# Three-beam interference for dense contact holes: which lattice, how dark between the holes, and do the phases matter?

I want to expose a hexagonal array of contact holes with a nearest-neighbour distance of 100 nm. Three coherent beams of vacuum wavelength 193 nm meet in the immersion water above the resist. They have equal amplitudes, the same polar angle $\theta$ from the surface normal, and azimuths $2\pi/3$ apart. How does the lattice constant follow from $\theta$, how deep is the modulation, and what happens if the beam phases are not equal?

---

## Answer

For scalar beams the intensity maxima form a hexagonal lattice with constant

$$a=\frac{2\lambda}{3n\sin\theta},$$

and the intensity runs from 0 to 9 times that of one beam. Constant beam phases shift the pattern sideways and leave its shape unchanged. The six problems below derive this and then apply it to your holes.

**Conventions and premises.** $\lambda$ is the vacuum wavelength, $n$ the real refractive index of the liquid, and $\theta$ the angle inside the liquid, with $0<\theta<\pi/2$. The $z$ axis is the surface normal, and $\mathbf r=(x,y)$ is the lateral position. Fields carry the time factor $e^{-i\omega t}$. Intensity means $|E|^2$, and $I_0$ is its value for one beam. The beams are plane waves. The model resist has the same index as the liquid, does not absorb, and has no reflected wave, so the pattern in the liquid continues into it. Problems 1 to 4 treat the field as a scalar; Problem 5 adds polarization.

### Problem 1: From three beams to one intensity formula

*Find the intensity for beam phases $\delta_1,\delta_2,\delta_3$, and simplify it for equal phases.*

**Solution.** Each wavevector has length $2\pi n/\lambda$. Its lateral part has length

$$q=\frac{2\pi n\sin\theta}{\lambda}.$$

Let beam 1 have its lateral wavevector along $+x$. Then

$$\mathbf q_1=q(1,0),\quad \mathbf q_2=q\left(-\tfrac12,\tfrac{\sqrt3}{2}\right),\quad \mathbf q_3=q\left(-\tfrac12,-\tfrac{\sqrt3}{2}\right).$$

All three beams have the same $k_z$, so $e^{ik_zz}$ is a common factor and drops out of the intensity:

$$\frac{I}{I_0}=\left|\sum_{j=1}^{3}e^{i(\mathbf q_j\cdot\mathbf r+\delta_j)}\right|^2 .$$

The pattern is therefore independent of $z$. Multiplying out gives three terms equal to 1 and one cosine for each pair:

$$\frac{I}{I_0}=3+2\cos(\mathbf G_1\cdot\mathbf r+\delta_2-\delta_3)+2\cos(\mathbf G_2\cdot\mathbf r+\delta_3-\delta_1)+2\cos(\mathbf G_3\cdot\mathbf r+\delta_1-\delta_2),$$

with the difference vectors

$$\mathbf G_1=\mathbf q_2-\mathbf q_3=q(0,\sqrt3),$$

$$\mathbf G_2=\mathbf q_3-\mathbf q_1=q\left(-\tfrac32,-\tfrac{\sqrt3}{2}\right),\qquad \mathbf G_3=\mathbf q_1-\mathbf q_2=q\left(\tfrac32,-\tfrac{\sqrt3}{2}\right).$$

Each has length $\sqrt3\,q$, and their sum is zero.

For equal phases, call the normalized intensity $S$ and set $u=3qx/2$ and $v=\sqrt3\,qy/2$. The cosines of $\mathbf G_2\cdot\mathbf r$ and $\mathbf G_3\cdot\mathbf r$ add up to $2\cos u\cos v$. With $\cos 2v=2\cos^2v-1$ this gives

$$S=1+4\cos^2v+4\cos u\cos v .$$

### Problem 2: The lattice constant

*Find every lateral translation $\mathbf R$ that leaves $S$ unchanged.*

**Solution.** The vectors $\pm\mathbf G_1,\pm\mathbf G_2,\pm\mathbf G_3$ are six different spatial frequencies, each with a nonzero coefficient in $S$. A translation multiplies each coefficient by $e^{i\mathbf G\cdot\mathbf R}$, with $\mathbf G$ its frequency. The pattern is unchanged if and only if all these factors equal 1.

It suffices to require

$$\mathbf G_1\cdot\mathbf R=2\pi m_1,\qquad \mathbf G_3\cdot\mathbf R=2\pi m_3$$

with integers $m_1,m_3$. The condition for $\mathbf G_2$ then follows from $\mathbf G_1+\mathbf G_2+\mathbf G_3=0$.

The first equation gives $R_y=2\pi m_1/(\sqrt3\,q)$. Inserting this in the second gives

$$R_x=\frac{4\pi}{3q}\left(m_3+\frac{m_1}{2}\right).$$

Hence

$$\mathbf R=a\left[m_3(1,0)+m_1\left(\tfrac12,\tfrac{\sqrt3}{2}\right)\right],\qquad a=\frac{4\pi}{3q}=\frac{2\lambda}{3n\sin\theta}.$$

The two basis vectors have equal length and enclose an angle of $\pi/3$, which makes the lattice hexagonal. Since $|\mathbf R|^2=a^2(m_1^2+m_1m_3+m_3^2)$, the shortest nonzero translation has length $a$.

The fringes of a single beam pair have another period:

$$d=\frac{2\pi}{\sqrt3\,q}=\frac{\sqrt3}{2}a=\frac{\lambda}{\sqrt3\,n\sin\theta}.$$

This $d$ is the distance between neighbouring rows of holes, while $a$ is the distance between neighbouring holes within a row.

### Problem 3: Peaks, zeros and the ridge between holes

*Find the range of $S$. For which threshold levels does each lattice point get its own separate bright spot?*

**Solution.** Completing the square gives

$$S=(2\cos v+\cos u)^2+\sin^2u\ \ge 0 .$$

In terms of the lattice constant, $u=2\pi x/a$ and $v=2\pi y/(\sqrt3\,a)$. At $x=0$, $y=\pm a/\sqrt3$ we have $\cos u=1$ and $\cos v=-\tfrac12$, so $S=0$. The lower bound is reached.

For the upper bound, three phasors of length 1 have a sum of length at most 3, so $S\le9$. Equality requires equal phases, which occurs at the lattice points of Problem 2. Thus

$$0\le I\le 9I_0 .$$

To see how the spots connect, look for stationary points:

$$\frac{\partial S}{\partial u}=-4\sin u\cos v=0,\qquad \frac{\partial S}{\partial v}=-4\sin v\,(2\cos v+\cos u)=0 .$$

- If $\cos v=0$, the second equation requires $\cos u=0$, and $S=1$.
- If $\sin u=0$ and $\sin v=0$, then $S=5\pm4$, which is 9 or 1.
- If $\sin u=0$ and $2\cos v+\cos u=0$, then $S=0$.

Every local maximum above $S=1$ is therefore a peak with $S=9$.

Now draw around each lattice point the hexagon of points closer to it than to any other lattice point. One edge is $x=a/2$ with $|y|\le a/(2\sqrt3)$, where $u=\pi$ and $|v|\le\pi/3$. On it

$$S=(2\cos v-1)^2\le1 .$$

A rotation by $2\pi/3$ permutes the beams, and $\mathbf r\to-\mathbf r$ conjugates all phasors. Both leave $S$ unchanged, so the bound holds on all six edges.

Choose a level $t$ with $1<t<9$. No region with $S>t$ can cross a hexagon edge. Each such region contains a local maximum above 1, which is a lattice point. Each hexagon contains one lattice point and hence one bright spot. At the midpoint between neighbouring peaks $S=1$, so the spots separate once the threshold exceeds $1/9$ of the peak.

### Problem 4: What the beam phases do

*Show that arbitrary constant phases $\delta_j$ translate the pattern, and find the displacement.*

**Solution.** We look for a displacement $\mathbf s$ and a common phase $\bar\delta$ with

$$\delta_j=\bar\delta-\mathbf q_j\cdot\mathbf s\qquad(j=1,2,3).$$

If they exist, the total phase of beam $j$ is $\mathbf q_j\cdot(\mathbf r-\mathbf s)+\bar\delta$. The intensity is then the equal-phase pattern displaced by $\mathbf s$.

Adding the three equations and using $\sum_j\mathbf q_j=0$ gives $\bar\delta=(\delta_1+\delta_2+\delta_3)/3$. For the displacement, take

$$\mathbf s=-\frac{2}{3q^2}\sum_{j=1}^{3}\delta_j\mathbf q_j .$$

To check it, use $\mathbf q_l\cdot\mathbf q_l=q^2$ and $\mathbf q_l\cdot\mathbf q_j=-q^2/2$ for $j\ne l$:

$$-\mathbf q_l\cdot\mathbf s=\frac23\left[\delta_l-\frac12(3\bar\delta-\delta_l)\right]=\delta_l-\bar\delta .$$

All three equations hold. Three phases provide two independent differences, and a lateral displacement has two components to absorb them.

If beam 1 alone has a phase $\delta$, then

$$\mathbf s=-\frac{2\delta}{3q}(1,0)=-\frac{\delta}{2\pi}\,a\,(1,0).$$

A phase change of $2\pi$ moves the pattern by one lattice constant.

This concerns phases that stay constant during the exposure. Suppose instead that $\delta_1$ runs uniformly through $2\pi$ while $\delta_2=\delta_3=0$. Both cosines containing $\delta_1$ average to zero, and the mean normalized intensity is

$$3+2\cos(\sqrt3\,qy).$$

The holes have become stripes. You can therefore accept any set of starting phases if the absolute position of the array is free, but their differences must stay stable during the exposure.

### Problem 5: What polarization changes

*Give beam $j$ a real unit polarization vector $\mathbf e_j$, with $\mathbf e_j\cdot\mathbf e_l=C$ for every pair. Find the intensity for equal phases, then treat azimuthal and radial polarization.*

**Solution.** The squared length of the total field contains the same cosines as before, each multiplied by $C$. Since the three cosine terms of the scalar pattern add up to $S-3$,

$$\frac{I}{I_0}=3+C(S-3)=3(1-C)+C\,S .$$

For $C\neq0$ the lattice and its constant $a$ are unchanged. The scalar result corresponds to $C=1$.

**Azimuthal polarization.** Here $\mathbf e_j=(-\sin\varphi_j,\cos\varphi_j,0)$, where $\varphi_j$ is the azimuth of beam $j$. Two such vectors enclose an angle of $2\pi/3$, so $C=-\tfrac12$ and

$$\frac{I}{I_0}=\frac{9-S}{2}.$$

Bright and dark are exchanged: the lattice points are now zeros, and the maximum is $\tfrac92I_0$.

**Radial polarization.** Here $\mathbf e_j=(\cos\theta\cos\varphi_j,\cos\theta\sin\varphi_j,-\sin\theta)$, which is perpendicular to the wavevector. The scalar product of two of them is

$$C=\sin^2\theta-\tfrac12\cos^2\theta=\frac{3\sin^2\theta-1}{2}.$$

For $\sin^2\theta>1/3$ this is positive, and the lattice points are bright. The intensity then runs from $3(1-C)I_0$ to $(3+6C)I_0$.

### Problem 6: Your contact holes

*Take $\lambda=$ 193 nm, the required $a=$ 100 nm, and an assumed liquid index $n=$ 1.44 as a model of the immersion water. The resist is assumed to open wherever the local dose exceeds a sharp threshold. Find the beam angle, the threshold for holes of width $a/2$, the effect of a dose error, and the phase tolerance.*

**Solution.**

**Angle.** Solving the lattice formula for the angle gives

$$\sin\theta=\frac{2\lambda}{3na}.$$

The result is $\sin\theta=$ 0.894, or $\theta=$ 63.3° inside the liquid. The row spacing is $d=$ 86.6 nm.

Propagating beams with $\theta<\pi/2$ require $a>2\lambda/(3n)$, which is 89.4 nm in this liquid. With $n=1$ the bound would be 129 nm, so your lattice is out of reach for these three beams without the liquid.

**Hole width in the scalar model.** Along a row, $y=0$ and $S=5+4\cos(2\pi x/a)$. If the dose places the resist threshold at the level $S=t$, with $1<t<9$, the width along the row is

$$w=\frac a\pi\arccos\frac{t-5}{4}.$$

For $w=a/2$ the arccosine must be $\pi/2$, so $t=5$. The edge of the hole lies at $5/9$ of the peak intensity, and the hole is 50 nm wide.

Perpendicular to the row, at $x=0$, the pattern is $S=(1+2\cos v)^2$. The width in that direction is

$$w_\perp=\frac{\sqrt3\,a}{\pi}\arccos\frac{\sqrt5-1}{2},$$

or 49.9 nm. The two widths differ by 0.13 nm.

**Dose error.** Multiplying the dose by $g$ moves the edge to the level $S=5/g$. For $g=$ 1.05 the width along the row becomes 51.9 nm.

**The same holes with radial polarization.** At this angle $C=$ 0.698. The intensity runs from 0.907 $I_0$ to 7.19 $I_0$, so the minima are no longer dark. The intensity is a linear function of $S$, so the contour $S=5$ can still be selected. It now lies at the fraction

$$\frac{3+2C}{3+6C}$$

of the peak, which is 0.612. The hole outline at the nominal dose is the same as in the scalar model.

Replacing the scalar intensity $S$ by $3(1-C)+C\,S$ lifts the minima and lowers the peaks, as the plot shows along the line $x=0$, perpendicular to the rows, for $\lambda=$ 193 nm, $n=$ 1.44 and $a=$ 100 nm. Between two peaks the scalar curve touches zero twice, while the radial curve never falls below 0.907 $I_0$.

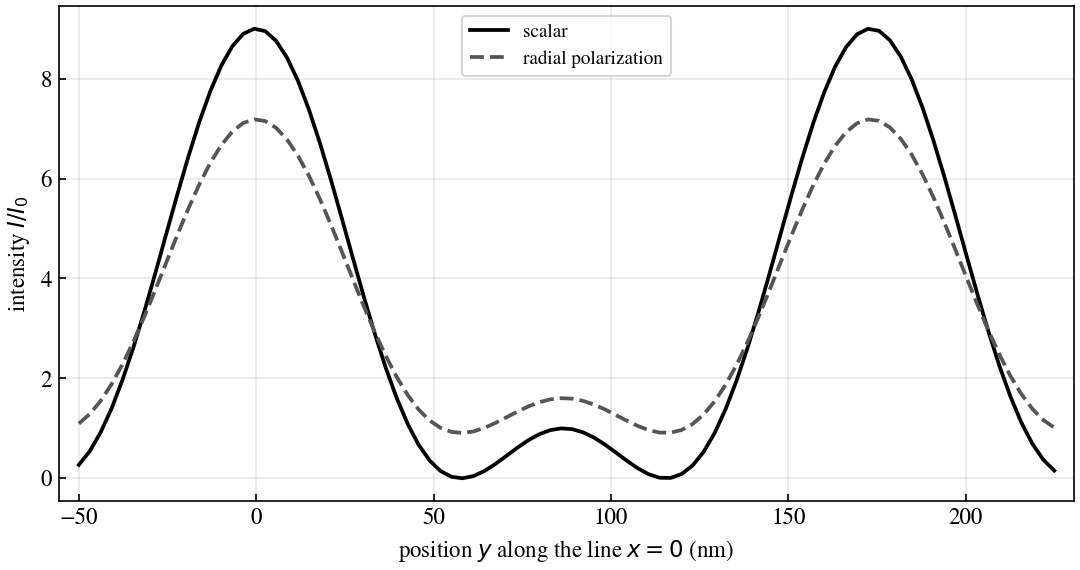

The dose error acts differently. The edge moves to

$$S=\frac{1}{C}\left[\frac{3+2C}{g}-3(1-C)\right],$$

and for the same $g$ the width becomes 52.4 nm. The background intensity makes the hole more sensitive to this dose error than the scalar model predicts.

**Phase tolerance.** By Problem 4, a phase change $\delta$ of one beam moves the array by $a\,\delta/(2\pi)$ along that beam's lateral direction. If the array may move by 2 nm, the phase of that beam may change by 7.20° while the other two stay fixed.